\section*{Appendix: Depolarisation factors of an ellipsoid and the Meissner state of an oblate disc}

Fields are static and units are SI. The ellipsoid is centred at the origin, with semi-axes $(a_1,a_2,a_3)=(a,b,c)$ along the Cartesian directions $(x_1,x_2,x_3)=(x,y,z)$ and volume $V=4\pi abc/3$. Repeated indices are not summed, $r$ is the distance from the origin, and $\mathbf n$ is the outward unit normal. We write
\begin{equation}
P(s)=(s+a^2)(s+b^2)(s+c^2),\qquad R(s)=\sqrt{P(s)},
\end{equation}
where $R$ is used for $P>0$.

\subsection*{Problem 1. Ellipsoidal coordinates}

Take $a>b>c$ and a point off the coordinate planes. Show that the roots $s$ of
\begin{equation}\label{eq:confocal}
\sum_i\frac{x_i^2}{s+a_i^2}=1
\end{equation}
form orthogonal coordinates in each octant, and express the Laplacian in them.

\paragraph{Solution.}
The left side of \eqref{eq:confocal} falls monotonically from $+\infty$ to $-\infty$ between neighbouring poles, and from $+\infty$ to $0$ for $s>-c^2$. There are therefore three real roots,
\begin{equation}
\xi>-c^2>\eta>-b^2>\zeta>-a^2 .
\end{equation}
The surface of the body is $\xi=0$ and its exterior is $\xi>0$. Multiplied by $P(s)$, the difference of the two sides of \eqref{eq:confocal} is a cubic with these roots, so that
\begin{equation}\label{eq:identity}
1-\sum_i\frac{x_i^2}{s+a_i^2}=\frac{(s-\xi)(s-\eta)(s-\zeta)}{P(s)} .
\end{equation}
The residues at $s=-a_i^2$ give
\begin{equation}\label{eq:cartesian}
x_i^2=\frac{(\xi+a_i^2)(\eta+a_i^2)(\zeta+a_i^2)}{(a_j^2-a_i^2)(a_k^2-a_i^2)},
\qquad
\frac{\partial x_i}{\partial\xi}=\frac{x_i}{2(\xi+a_i^2)},
\end{equation}
where $j$ and $k$ are the two indices other than $i$. Subtracting \eqref{eq:confocal} at $s=\eta$ from the same equation at $s=\xi$ yields $\sum_i x_i^2/[(\xi+a_i^2)(\eta+a_i^2)]=0$. By \eqref{eq:cartesian} this says that the tangents to the $\xi$ and $\eta$ lines are orthogonal, and the other pairs follow in the same way. The derivative of \eqref{eq:identity} at $s=\xi$ gives the scale factor,
\begin{equation}
h_\xi^2=\frac14\sum_i\frac{x_i^2}{(\xi+a_i^2)^2}=\frac{(\xi-\eta)(\xi-\zeta)}{4P(\xi)},
\end{equation}
and $h_\eta$, $h_\zeta$ follow by cyclic exchange.

In orthogonal coordinates the $\xi$ term of $\nabla^2\Phi$ is $(h_\xi h_\eta h_\zeta)^{-1}\partial_\xi(h_\eta h_\zeta h_\xi^{-1}\partial_\xi\Phi)$. The ratio $h_\eta h_\zeta/h_\xi$ is $R(\xi)$ times a factor independent of $\xi$. Treating the other two terms alike, we obtain
\begin{equation}\label{eq:laplace}
\frac14\nabla^2\Phi=
\frac{D_\xi\Phi}{(\xi-\eta)(\xi-\zeta)}
+\frac{D_\eta\Phi}{(\eta-\zeta)(\eta-\xi)}
+\frac{D_\zeta\Phi}{(\zeta-\xi)(\zeta-\eta)},
\end{equation}
with the operator $D_s=P(s)\,\partial_s^2+\tfrac12P'(s)\,\partial_s$.

\subsection*{Problem 2. Lam\'e's equation at degree one}

Separate Laplace's equation, classify the singular points of the separated equation, and find the solutions that build the potential of a uniform field.

\paragraph{Solution.}
For any linear function $f$, reduction to a common denominator shows that
\begin{equation}
\frac{f(\xi)}{(\xi-\eta)(\xi-\zeta)}+\frac{f(\eta)}{(\eta-\zeta)(\eta-\xi)}+\frac{f(\zeta)}{(\zeta-\xi)(\zeta-\eta)}=0 .
\end{equation}
By \eqref{eq:laplace}, a product of a function of $\xi$, one of $\eta$ and one of $\zeta$ is thus harmonic if each factor solves Lam\'e's equation
\begin{equation}\label{eq:lame}
D_s w=\tfrac14\left[\ell(\ell+1)s+\kappa\right]w
\end{equation}
with the same degree $\ell$ and the same constant $\kappa$. The three factors need not be the same solution. Each point $s=-a_i^2$ is a regular singular point with exponents $0$ and $1/2$. Infinity is a regular singular point too, where the two leading powers are $s^{\ell/2}$ and $s^{-(\ell+1)/2}$. With four regular singular points, \eqref{eq:lame} is an equation of Heun's class.

Try $w_i=|s+a_i^2|^{1/2}$ and put $P=(s+a_i^2)Q$. The terms in $D_sw_i$ that contain the undifferentiated $Q$ cancel, leaving
\begin{equation}
D_sw_i=\tfrac14Q'w_i=\tfrac14\left(2s+a_j^2+a_k^2\right)w_i .
\end{equation}
Hence $w_i$ solves \eqref{eq:lame} with $\ell=1$ and $\kappa=a_j^2+a_k^2$. By \eqref{eq:cartesian}, the product $w_i(\xi)w_i(\eta)w_i(\zeta)$ is a constant multiple of $x_i$ in each octant. These three ellipsoidal harmonics of degree one are the potentials of uniform fields along the axes.

\subsection*{Problem 3. The decaying harmonic}

Find a harmonic function outside the body that has the same dependence on $\eta$ and $\zeta$ as $x_i$ and vanishes at infinity. Give its form at large distance and its $\xi$ derivative on the surface.

\paragraph{Solution.}
Replace the factor $w_i(\xi)$ by a second solution $w_i(\xi)\Lambda_i(\xi)$. Substitution in \eqref{eq:lame} gives $(Rw_i^2\Lambda_i')'=0$. The solution that vanishes at infinity is, with a normalisation that we fix here,
\begin{equation}\label{eq:Lambda}
\Lambda_i(\xi)=\frac{abc}{2}\int_\xi^\infty\frac{ds}{(s+a_i^2)R(s)},
\end{equation}
and the required harmonic is $x_i\Lambda_i(\xi)$.

Equation \eqref{eq:confocal} implies $r^2-a^2\le\xi\le r^2-c^2$, so $\xi/r^2\to1$ at large distance. There the integrand of \eqref{eq:Lambda} behaves as $s^{-5/2}$, and
\begin{equation}\label{eq:far}
x_i\Lambda_i\sim\frac{abc\,x_i}{3r^3}=\frac{Vx_i}{4\pi r^3},
\end{equation}
which is a dipole potential. On the surface $R(0)=abc$, so $\Lambda_i'(0)=-1/(2a_i^2)$. With the abbreviation $L_i=\Lambda_i(0)$, equation \eqref{eq:cartesian} gives at $\xi=0$
\begin{equation}\label{eq:surface}
\partial_\xi x_i=\frac{x_i}{2a_i^2},\qquad
\partial_\xi(x_i\Lambda_i)=(L_i-1)\frac{x_i}{2a_i^2}.
\end{equation}
The normal derivative is $h_\xi^{-1}\partial_\xi$. On and outside the surface, $\xi$ is a simple root of \eqref{eq:confocal} and so depends smoothly on the point and on the semi-axes. By continuity, the harmonicity of $x_i\Lambda_i$ and the normal derivatives given by \eqref{eq:surface} extend to the coordinate planes and to bodies with equal semi-axes.

\subsection*{Problem 4. The sum rule}

The depolarisation factors are defined as the surface values
\begin{equation}\label{eq:L}
L_i=\frac{abc}{2}\int_0^\infty\frac{ds}{(s+a_i^2)\sqrt{(s+a^2)(s+b^2)(s+c^2)}} .
\end{equation}
Show that they are independent of the size of the body, find their sum, and order them.

\paragraph{Solution.}
Multiplying all semi-axes by $\lambda$ and substituting $s\to\lambda^2s$ leaves \eqref{eq:L} unchanged, so the factors are functions of the axial ratios. The logarithmic derivative of $P=R^2$ is $\sum_i(s+a_i^2)^{-1}=2R'/R$. Therefore
\begin{equation}\label{eq:sum}
\sum_iL_i=abc\int_0^\infty\frac{R'}{R^2}\,ds=\frac{abc}{R(0)}=1 .
\end{equation}
Each integrand is positive, and with \eqref{eq:sum} this gives $0<L_i<1$. A larger $a_i$ within a given body makes the integrand smaller at every $s$, so the longer of two axes has the smaller factor. For a sphere the three factors are equal, and each is $1/3$.

\subsection*{Problem 5. The interior field}

The ellipsoid has relative permittivity $\varepsilon$ and lies in an unbounded medium of relative permittivity $\varepsilon_m$. Both materials are linear, homogeneous and isotropic, both permittivities are positive, and there is no free charge. Find the interior field and the induced dipole moment when the field tends to a uniform $\mathbf E_0$ at infinity.

\paragraph{Solution.}
By linearity each component of $\mathbf E_0$ can be treated separately. With $\mathbf E=-\nabla\Phi$, take the harmonic functions
\begin{equation}\label{eq:ansatz}
\Phi_{\rm in}=-E_ix_i,\qquad
\Phi_{\rm out}=-E_{0i}x_i+A_ix_i\Lambda_i(\xi),
\end{equation}
where $E_i$ and $A_i$ are constants. The potential and the normal component of the displacement must be continuous at $\xi=0$. By \eqref{eq:surface}, the dependence on position along the surface cancels from both conditions, which become
\begin{equation}\label{eq:match}
E_i=E_{0i}-L_iA_i,\qquad
\varepsilon E_i=\varepsilon_m\left[E_{0i}+(1-L_i)A_i\right].
\end{equation}
The first turns the second into $\varepsilon E_i=\varepsilon_m(E_i+A_i)$. Thus $A_i=(\varepsilon/\varepsilon_m-1)E_i$, and
\begin{equation}\label{eq:field}
E_i=\frac{E_{0i}}{1+L_i\left(\varepsilon/\varepsilon_m-1\right)} .
\end{equation}
The denominator is positive because $0<L_i<1$.

The difference $\delta\Phi$ of two solutions obeys the same interface conditions and decays at infinity. Green's identity then makes the integral of $|\nabla\delta\Phi|^2$, weighted with the positive local permittivity, vanish. The solution is therefore unique, and the interior field is uniform with components \eqref{eq:field}.

Define the induced moment $\mathbf p$ by the far potential $\mathbf p\cdot\mathbf r/(4\pi\varepsilon_0\varepsilon_mr^3)$. Comparison with \eqref{eq:far} gives
\begin{equation}
p_i=\varepsilon_0\varepsilon_mVA_i=\varepsilon_0V(\varepsilon-\varepsilon_m)E_i .
\end{equation}
In vacuum, $\varepsilon_m=1$, the polarisation of the body is $\mathcal P_i=\varepsilon_0A_i$. The first of \eqref{eq:match} then reads $E_i=E_{0i}-L_i\mathcal P_i/\varepsilon_0$, so $L_i$ measures the field with which the polarisation opposes itself.

\subsection*{Problem 6. Spheroids}

Evaluate \eqref{eq:L} for prolate and oblate spheroids, and expand the oblate factors for a thin body. Denote the factors along $x$, $y$, $z$ by $L_a$, $L_b$, $L_c$.

\paragraph{Solution.}
For the prolate spheroid $a>b=c$, the eccentricity is $e=\sqrt{1-b^2/a^2}$. The substitution $u=ae/\sqrt{s+a^2}$ gives $s+b^2=a^2e^2(1-u^2)/u^2$, and along the symmetry axis
\begin{equation}
L_a=\frac{1-e^2}{e^3}\int_0^e\frac{u^2\,du}{1-u^2}
=\frac{1-e^2}{e^2}\left(\frac{\operatorname{artanh}e}{e}-1\right).
\end{equation}
The sum rule supplies $L_b=L_c=(1-L_a)/2$.

For the oblate spheroid $a=b>c$, put $q=c/a$ and $g=\sqrt{1-q^2}/q$. The substitution $u=cg/\sqrt{s+c^2}$ gives $s+a^2=c^2g^2(1+u^2)/u^2$, so that
\begin{equation}
L_c=\frac{1+g^2}{g^3}\int_0^g\frac{u^2\,du}{1+u^2}=\frac{1+g^2}{g^3}\,(g-\arctan g).
\end{equation}
Since $\arctan g=\arccos q$, this is
\begin{equation}\label{eq:oblate}
L_c=\frac{1}{1-q^2}\left(1-\frac{q\arccos q}{\sqrt{1-q^2}}\right),\qquad
L_a=L_b=\frac{1-L_c}{2}.
\end{equation}
Inserting $\arccos q=\pi/2-q+O(q^3)$ gives, for $q\to0$,
\begin{equation}\label{eq:thin}
L_c=1-\frac{\pi q}{2}+2q^2+O(q^3),\qquad
L_a=\frac{\pi q}{4}-q^2+O(q^3).
\end{equation}

\subsection*{Problem 7. The Meissner state}

Model a superconducting ellipsoid by $\mathbf B=0$ throughout its interior, with the screening current confined to a surface sheet of zero thickness. The body lies in vacuum in a fixed, uniform applied field $\mathbf H_0$. Find its magnetic moment, the sheet current, and the largest field on its surface.

\paragraph{Solution.}
The exterior is simply connected and free of current, so $\mathbf H=-\nabla\Psi$ there, with $\Psi$ single-valued and harmonic. Continuity of the normal component of $\mathbf B$ requires $\partial_\xi\Psi=0$ on the surface. Take $\Psi$ as a sum over $i$ of terms of the form $\Phi_{\rm out}$ in \eqref{eq:ansatz}, with $H_{0i}$ in place of $E_{0i}$. By \eqref{eq:surface} the boundary condition is $H_{0i}+(1-L_i)A_i=0$. Hence $A_i=-H_i^{\rm in}$, where
\begin{equation}\label{eq:Hin}
H_i^{\rm in}=\frac{H_{0i}}{1-L_i}.
\end{equation}
This is \eqref{eq:field} with the ratio $\varepsilon/\varepsilon_m$ replaced by a relative permeability of zero. Green's identity, applied to the exterior, again establishes uniqueness. The far potential of a magnetic moment is $\mathbf m\cdot\mathbf r/(4\pi r^3)$, so \eqref{eq:far} gives
\begin{equation}\label{eq:moment}
\mathbf m=-V\mathbf H^{\rm in}.
\end{equation}

On the surface $\Psi=-\mathbf H^{\rm in}\cdot\mathbf r$, and the normal field vanishes. The field just outside is therefore the tangential part of $\mathbf H^{\rm in}$, and Amp\`ere's law gives the sheet current $\mathbf K$:
\begin{equation}\label{eq:sheet}
\mathbf H_s=\mathbf H^{\rm in}-(\mathbf n\cdot\mathbf H^{\rm in})\,\mathbf n,\qquad
\mathbf K=\mathbf n\times\mathbf H_s=\mathbf n\times\mathbf H^{\rm in}.
\end{equation}
The normal of an ellipsoid takes every direction. The largest surface field is thus $|\mathbf H^{\rm in}|$, reached on the curve where $\mathbf n$ is perpendicular to $\mathbf H^{\rm in}$.

\subsection*{Problem 8. The screening current of an oblate body}

For an oblate spheroid with $\mathbf H_0$ along $z$, recover the moment from the sheet current, and show with the Biot--Savart law that this current cancels the applied field at the centre.

\paragraph{Solution.}
In cylindrical coordinates $(\rho,\varphi,z)$ the surface is $\rho=a\sin\vartheta$, $z=c\cos\vartheta$, with $0\le\vartheta\le\pi$. With $N=(\cos^2\vartheta+q^2\sin^2\vartheta)^{1/2}$, the meridian has arc element $dl=aN\,d\vartheta$ and the normal has radial component $q\sin\vartheta/N$. By \eqref{eq:sheet} the current is azimuthal:
\begin{equation}
K_\varphi=-H_z^{\rm in}\,\frac{q\sin\vartheta}{N},\qquad
dI=K_\varphi\,dl=-H_z^{\rm in}c\sin\vartheta\,d\vartheta .
\end{equation}
It vanishes at the poles and has its largest magnitude, $|H_z^{\rm in}|$, on the rim. The rings carry the total moment
\begin{equation}
\int\pi\rho^2\,dI=-\pi a^2cH_z^{\rm in}\int_0^\pi\sin^3\vartheta\,d\vartheta=-VH_z^{\rm in},
\end{equation}
in agreement with \eqref{eq:moment}.

Each ring produces the axial field $\rho^2\,dI/[2(\rho^2+z^2)^{3/2}]$ at the centre. With $t=\cos\vartheta$ and $k^2=1-q^2$, the rings together give
\begin{equation}
-H_z^{\rm in}\,q\int_0^1\frac{(1-t^2)\,dt}{(1-k^2t^2)^{3/2}}
=-H_z^{\rm in}\left(\frac{q\arccos q}{k^3}-\frac{q^2}{k^2}\right).
\end{equation}
By \eqref{eq:oblate} the bracket equals $1-L_c$. By \eqref{eq:Hin} the field of the current is then $-H_0$, and the total field at the centre is zero.

\subsection*{Problem 9. A model of a niobium disc}

Represent a niobium disc by an oblate spheroid of radius $a=5$~mm and central half-thickness $c=0.25$~mm that obeys the premises of Problem 7. Let the Meissner state persist while the surface field is everywhere below a threshold $H_*$, with the assumed model value $\mu_0H_*=150$~mT. Find the range of applied fields in which the model disc stays in this state, as a function of the angle $\theta$ between the field and the symmetry axis. For $\mu_0H_0=5$~mT, find the rim field and current in the axial orientation, the moments in the axial and in-plane orientations, and the torque at $\theta=\pi/4$.

\paragraph{Solution.}
The aspect ratio is $q=0.0500$ and the volume is $V=26.2$~mm$^3$. Equation \eqref{eq:oblate} gives
\begin{equation}
L_c=0.9262,\qquad L_a=L_b=0.0369.
\end{equation}
Choose $\mathbf H_0=H_0(\sin\theta,0,\cos\theta)$. By \eqref{eq:Hin} and \eqref{eq:sheet}, the largest surface field is $G(\theta)H_0$, with the enhancement factor
\begin{equation}
G(\theta)=\left[\frac{\sin^2\theta}{(1-L_a)^2}+\frac{\cos^2\theta}{(1-L_c)^2}\right]^{1/2}.
\end{equation}
The Meissner state of the model therefore persists for $H_0<H_*/G(\theta)$, with the following limits.
\begin{center}
\begin{tabular}{ccc}
\hline
$\theta$ & $G(\theta)$ & $\mu_0H_*/G(\theta)$ (mT)\\
\hline
$0$ & 13.5 & 11.1\\
$\pi/4$ & 9.61 & 15.6\\
$\pi/3$ & 6.83 & 22.0\\
$\pi/2$ & 1.04 & 144\\
\hline
\end{tabular}
\end{center}
Since $L_c>L_a$, the enhancement is largest in the axial orientation. There the applied field of 5~mT produces a rim field $\mu_0H_z^{\rm in}=67.7$~mT and a rim current of magnitude 53.9~kA/m. This rim field is below the assumed threshold, so the model disc is in the Meissner state at every orientation.

By \eqref{eq:moment}, the moment is antiparallel to the applied field in both principal orientations. Its magnitude is 1.41~mA\,m$^2$ for the axial field and 0.108~mA\,m$^2$ for the in-plane field. For $q\to0$ at fixed radius, \eqref{eq:thin} gives
\begin{equation}
G(0)\sim\frac{2a}{\pi c},\qquad
\frac{m_z}{H_{0z}}=-\frac{4\pi a^3q}{3(1-L_c)}\to-\frac83a^3 .
\end{equation}
The axial moment per unit field thus stays finite as the volume goes to zero, while the axial field range of the Meissner state shrinks as $\pi cH_*/(2a)$. For the present disc the axial moment per unit field is 1.06 times its thin limit.

The plot below shows the limiting applied field $\mu_0H_*/G(\theta)$ against the half-thickness $c$ for three orientations, with $a=5$~mm and the assumed $\mu_0H_*=150$~mT held fixed. The three curves meet at 100 mT for the sphere, $c=a$, where every depolarisation factor is $1/3$. As the body is flattened, the in-plane limit rises towards $\mu_0H_*$, whereas the limit at $\theta=\pi/3$ eventually falls in proportion to $c$ and the axial one approaches the thin-body form $\pi c\mu_0H_*/(2a)$.

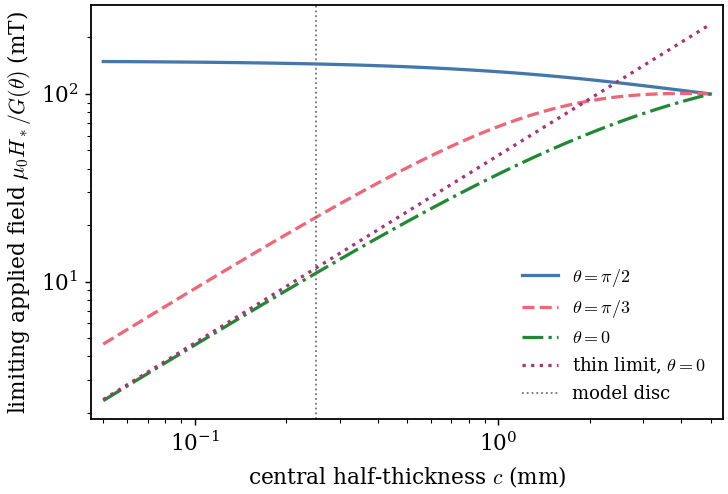

At intermediate angles the moment is not collinear with the field, and the torque $\boldsymbol\tau=\mu_0\mathbf m\times\mathbf H_0$ lies along $y$:
\begin{equation}
\tau_y=-\mu_0VH_0^2\sin\theta\cos\theta\left(\frac{1}{1-L_c}-\frac{1}{1-L_a}\right).
\end{equation}
Its magnitude peaks at $\theta=\pi/4$, where it is 3.26~$\mu$N\,m. For $0<\theta<\pi/2$ the component $\tau_y$ is negative and turns the symmetry axis away from the field. The torque therefore drives the model disc towards the in-plane orientation, in which its Meissner state extends to an applied field 13.0 times that of the axial orientation.